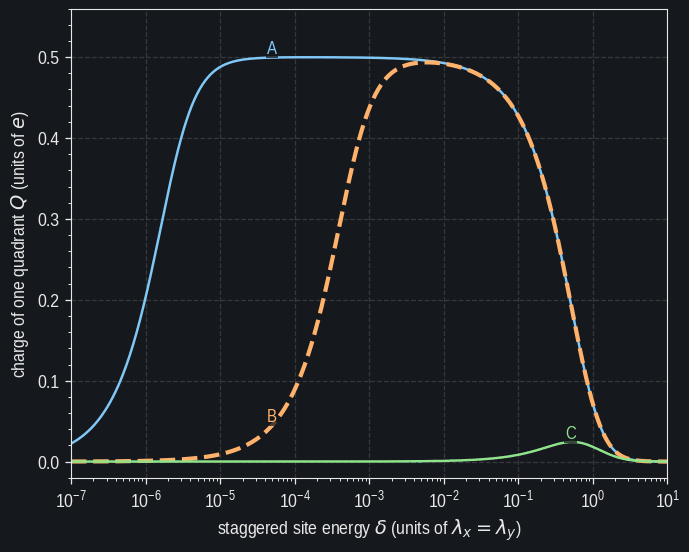

**Prediction: stretch the sample of curve B from 8 to 14 cells along $x$ only, and its rise will stay where it is. Stretch it along $y$ only, and the rise will move left by about one decade, well short of curve A.**

The curves belong to a model of independent, spinless electrons at half filling. The square lattice has four sites per cell and half a flux quantum through each plaquette. Hopping between cells is $\lambda_x=\lambda_y=1$; for A and B, hopping inside a cell is weaker, $\gamma_x=0.3$ and $\gamma_y=0.4$. Curve A is a sample of 14 × 14 cells, B one of 8 × 8. Each has four states near zero energy, one per corner. The staggered energy $\delta$ decides which two are filled, and so drives the quadrant charge towards $e/2$. In C, $\gamma_x=1.5$ removes the corner states, and the plateau goes with them.

**What the spacing says**

On the rising side, mark where A and B cross $Q=0.25$, and count the decades between the marks. There $\delta$ is competing with $\varepsilon$, the energy by which the corner states mix across the finite sample. A corner state shrinks per cell by a factor 0.3 along $x$ and 0.4 along $y$. Six extra cells should therefore shift the rise by 3.1 decades if mixing along $x$ dominates, and by 2.4 if mixing along $y$ does. The drawn spacing fits the second value.

Two explanations remain, because a square sample grows in both directions at once:

1. **Two separate leaks.** Corners mix along $x$ and along $y$ independently, and the larger leak wins.
2. **One overall size.** Mixing depends only on the number of cells, through the effective length $\sqrt{N_xN_y}$, with 0.4 decades per cell of length taken from the spacing of A and B.

**What each predicts for a rectangle**

The model supports the first explanation. Its flux makes the energies of the two directions add in squares:

$$\varepsilon=\sqrt{\varepsilon_x^2+\varepsilon_y^2},\qquad \varepsilon_x\simeq0.3^{N_x}(1-0.3^2),\qquad \varepsilon_y\simeq0.4^{N_y}(1-0.4^2).$$

For 8 × 8 cells, $\varepsilon_x\approx6.0\times10^{-5}$ and $\varepsilon_y\approx5.5\times10^{-4}$. Lengthening $x$ suppresses a term that hardly counted. Lengthening $y$ removes the large term, but the $x$ leak is still there and sets a new limit.

The second explanation gives both rectangles the same effective length, $\sqrt{14\times8}\approx10.6$ cells, and hence the same shift from B: $2.6\times0.4\approx1.0$ decade to the left.

| Sample ($N_x\times N_y$) | Two separate leaks | One overall size |
|---|---|---|
| 14 × 8 | rise stays on B | 1.0 decade left of B |
| 8 × 14 | 0.97 decades left of B | 1.0 decade left of B |

The 8 × 14 sample, whose curve should move, barely separates the explanations. The decisive sample is the one whose curve should stand still.

**The calculation to run**

Build the open 14 × 8 lattice, cut between cells, with 448 sites. Set $\delta=10^{-4}$, fill the lowest 224 states and sum the charge in one quadrant, including the neutralizing background. One number is enough:

- With separate leaks, $Q$ equals the height of B above the $10^{-4}$ tick.
- With one overall size, $Q$ is about $0.44\,e$.

Then repeat at $\delta=0.3$. Here A and B lie on top of each other, because $\delta$ far exceeds $\varepsilon$ in both samples and the mixing of corners no longer matters. Both explanations also leave $\varepsilon$ of the rectangle far below 0.3, so both put it on the shared curve. That curve is descending here because $\delta$ is no longer small compared with the energies of the edge states, which start near 0.6 in a large sample. A clear departure from it would point to an error in the setup, or to finite-size effects in the other states, which the drawn curves treat as those of a large lattice.